Vibrational efficacy from desorbing populations: the assumption of an unchanged curve width

Setting and conventions

- Model of H₂ recombining on Ag(111). All molecular and barrier energies below are assumed, so the numbers belong to the model.
- E: normal translational energy. Tₛ: surface temperature. β = 1/(kTₛ).
- N₀, N₁: desorbing fluxes (not densities) in v = 0 and v = 1, for one fixed rotational state, integrated over E. ħω: spacing of these two levels.
- S₀(E), S₁(E): dissociative sticking probabilities at the coverage of the desorption experiment. They depend on E and v alone.
- The adsorbed atoms stay thermal at Tₛ during desorption.

Result under examination: if S₁(E) = S₀(E + ηħω) and all thresholds are positive, then

N₁/N₀ = exp[−(1 − η)βħω].   (1)

The assumption examined is that the quantum shifts the curve without changing its width. Positive thresholds and a common saturation value A are kept.

1. Where the assumption enters

In a gas at Tₛ, the flux onto the surface at normal velocity u is weighted by u exp(−βMu²/2) du, with M the molecular mass. This is proportional to exp(−βE) dE. Level v adds the factor exp(−vβħω). Detailed balance sets the desorbing flux equal to the incident flux times the sticking probability:

N_v ∝ exp(−vβħω) ∫₀^∞ S_v(E) exp(−βE) dE.   (2)

Write the sticking curve as a distribution of thresholds ε > 0 with normalised density f_v(ε) ≥ 0 and bounded range:

S_v(E) = A ∫₀^E f_v(ε) dε.

A single threshold ε contributes ∫_ε^∞ exp(−βE) dE = exp(−βε)/β. Hence

N₁/N₀ = exp(−βħω) · ⟨exp(−βε)⟩₁ / ⟨exp(−βε)⟩₀,   (3)

where ⟨…⟩_v is the average over f_v.

If every threshold drops by the same ηħω, the ratio of averages is exp(βηħω), and (1) follows. This is where the unchanged width enters: the averages weight low thresholds exponentially, so a shift of the mean alone does not fix their ratio.

2. Dropping it: the first correction

Let ε_m be the mean threshold for v = 0. Keep ηħω as the downward shift of the mean, and let the spread about the mean change by a factor 1 + δ:

ε → ε_m − ηħω + (1 + δ)(ε − ε_m).

δ > 0 widens the v = 1 curve; δ < 0 narrows it. Define

K(s) = ln⟨exp[−βs(ε − ε_m)]⟩₀.

Insertion in (3) gives

ln(N₁/N₀) = −(1 − η)βħω + C,   C = K(1 + δ) − K(1).   (4)

To first order in δ, C = δK′(1). Differentiation gives

K′(1) = β(ε_m − ε_d),   ε_d = ⟨ε exp(−βε)⟩₀ / ⟨exp(−βε)⟩₀.

Here ε_d is the mean threshold weighted by the desorbing flux in v = 0. The first correction is therefore

C ≈ δ(ε_m − ε_d)/(kTₛ).   (5)

Sign: K′(0) = 0, and K″(s) is β² times a variance of ε, hence positive unless all thresholds coincide. So K′(1) > 0. Widening raises N₁/N₀ and narrowing lowers it.

Link to translational energy: above a threshold ε, the weight exp(−βE) gives a mean energy ε + kTₛ. The mean normal energy of the desorbing v = 0 flux is thus E_d = ε_d + kTₛ, and

C ≈ δ(ε_m + kTₛ − E_d)/(kTₛ).   (6)

Effect on the efficacy: reading the population through (1) gives

η_app = 1 + kTₛ ln(N₁/N₀)/(ħω) = η + kTₛC/(ħω) ≈ η + δ(ε_m − ε_d)/(ħω).   (7)

3. A curve that can be solved in full

Let the v = 0 thresholds be uniform between ε_m − w and ε_m + w. S₀ then rises linearly from 0 to A over this interval. With x = w/(kTₛ),

K(s) = ln[sinh(sx)/(sx)],
K′(1) = x coth x − 1,
C = ln{ sinh[(1 + δ)x] / [(1 + δ) sinh x] }.   (8)

Error of the first-order term: K″(s) = 1/s² − x²/sinh²(sx) lies between 0 and 1 for s ≥ 1. For δ > 0 the full C therefore exceeds δK′(1) by less than δ²/2.

4. Size in the model

Given: Tₛ = 600 K, so kTₛ = 0.0517 eV.

Assumed:
- ħω = 0.5 eV
- η = 0.7
- ε_m = 1.1 eV
- w = 0.3 eV
- width change δ = ±0.1

The lowest v = 1 threshold in the widened case is 0.420 eV. It is positive, so the other premise of (1) still holds.

Flux-weighted threshold: ε_d = 0.852 eV. The corresponding mean normal energy is E_d = 0.903 eV.

Population ratio from (1), with δ = 0: N₁/N₀ = 0.0550.

Widened curve, δ = +0.1:
- first-order C = 0.480, a factor of 1.62 in N₁/N₀
- full C = 0.485, a factor of 1.62
- N₁/N₀ = 0.0893 from the full C
- η_app = 0.750

Narrowed curve, δ = −0.1:
- first-order C = −0.480, a factor of 0.619 in N₁/N₀
- full C = −0.475, a factor of 0.622
- N₁/N₀ = 0.0342 from the full C
- η_app = 0.651

The same width change moves the population by a larger fraction than the inferred efficacy. By (7), C is multiplied by kTₛ/(ħω) = 0.103 on its way into η_app.

The width change δ is varied in the plot of η_app, with Tₛ = 600 K, ħω = 0.5 eV, w = 0.3 eV and η = 0.7 held fixed. The full result and the first-order line touch at δ = 0, where both give η. Away from this point the full result lies above the line on both sides, and the gap is larger for strong narrowing than for equally strong widening.

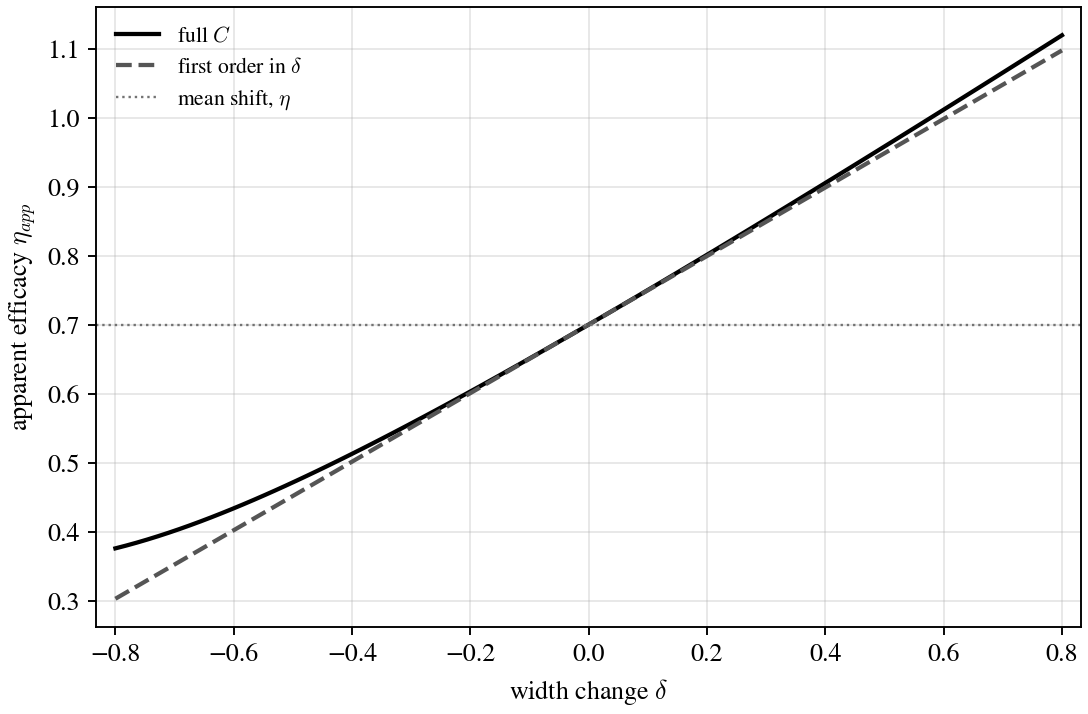

5. What the correction consists of

For the linear curve, (8) splits into three terms:

C = δx − ln(1 + δ) + ln{ [1 − exp(−2(1 + δ)x)] / [1 − exp(−2x)] }.   (9)

For δ = +0.1:
- δx = 0.580: the onset drops by an extra δw.
- −ln(1 + δ) = −0.0953: the rise is less steep.
- last term = 6.27 × 10⁻⁶: the rise ends at a finite energy.

The onset term is the largest. This shows that the correction depends on which point of the curve defines the efficacy. Defined by the shift of the onset, the efficacy is

η_on = η + δw/(ħω) = 0.760.

With η_on in place of η in (1), the remaining correction is C − δx = −0.0953. It has the opposite sign and a smaller magnitude than C.

6. Temperature

Hold f₀ and δ fixed. The derivative of ε_m − ε_d with respect to β is the flux-weighted variance of ε, which is positive. Cooling therefore increases the first-order error of η_app in magnitude. For the linear curve,

η_app − η ≈ δ[w coth(w/(kTₛ)) − kTₛ]/(ħω) → δw/(ħω) as Tₛ → 0.

For δ = +0.1 this error is 0.0497 at 600 K and tends to 0.0600 on cooling. In that limit η_app becomes η_on: the population reports the shift of the lowest threshold, not that of the mean.

7. Use

With δ and ε_m known from the sticking curves and E_d from the v = 0 desorbing flux, (6) and (7) give the efficacy of the mean threshold to first order in δ:

η ≈ η_app − δ(ε_m + kTₛ − E_d)/(ħω).

For δ = 0 this returns η = η_app, which is (1).